# How far can a straight line be trusted?

A molecule's forbidden light absorption can become weakly allowed when a vibration mixes in a "lending" state. The transition moment, whose square sets the absorption strength, then grows with the displacement $Q$. These three stacked panels, calculated from a two-state model, test whether that growth may be treated as a straight line.

**Top:** Moment against displacement, for two energy gaps $\Delta$ to the lender. Solid grey curves show the full moment, black dashed lines the straight-line version. For the large gap they nearly coincide. For the small gap the grey curve bends away below a ceiling at $1/\sqrt2$. A vertical dotted line marks the typical zero-point displacement, 0.05 bohr.

**Middle:** Error against gap, both axes logarithmic. Two solid curves show the moment's error from bending, averaged over the vibration, grey for strong coupling $\lambda$ and red for weak. A straight purple dashed line shows the error from assuming that electrons adjust instantly to the moving nuclei. All fall to the right, the solid curves finally more steeply.

**Bottom:** Coupling against gap. A rising black line and a vertical purple dashed line mark 5% error of each kind. Four points lie in the shaded region to their right, where both errors are smaller.

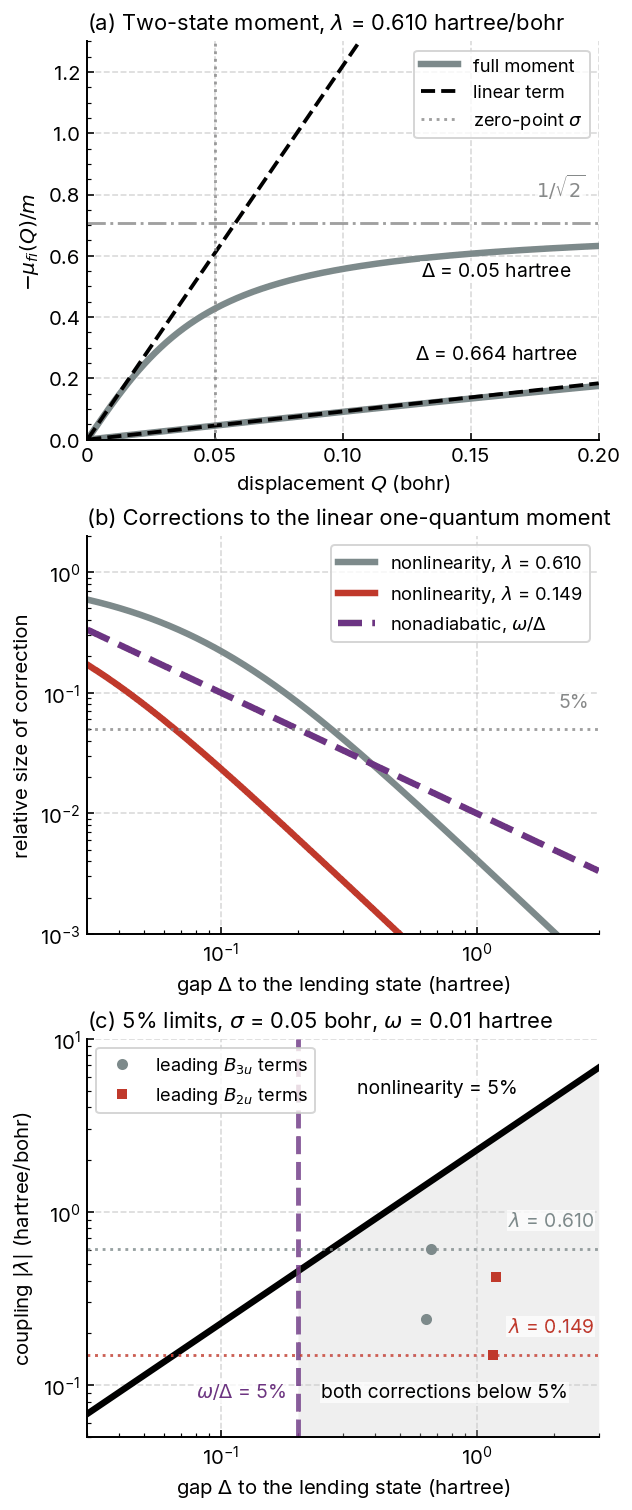

**The top panel adds saturation.** At the dotted line, the small-gap moment is about 0.43, but the straight line gives 0.61, over 40% too much. The ceiling exists because the mixed state can become at most half lender.

**The middle panel adds a competitor.** At large gaps, a tenfold wider gap cuts the bending error about a hundredfold, but the purple error only tenfold. So the grey and purple lines cross, and beyond that gap the nuclear motion matters more.

**The bottom panel adds a map.** The points are leading lending terms of an invented one-electron, four-well system. Slide the highest grey point left, closing its gap: which boundary does it meet first? Repeat with the lowest red point. The order reverses, so coupling strength decides which approximation fails first.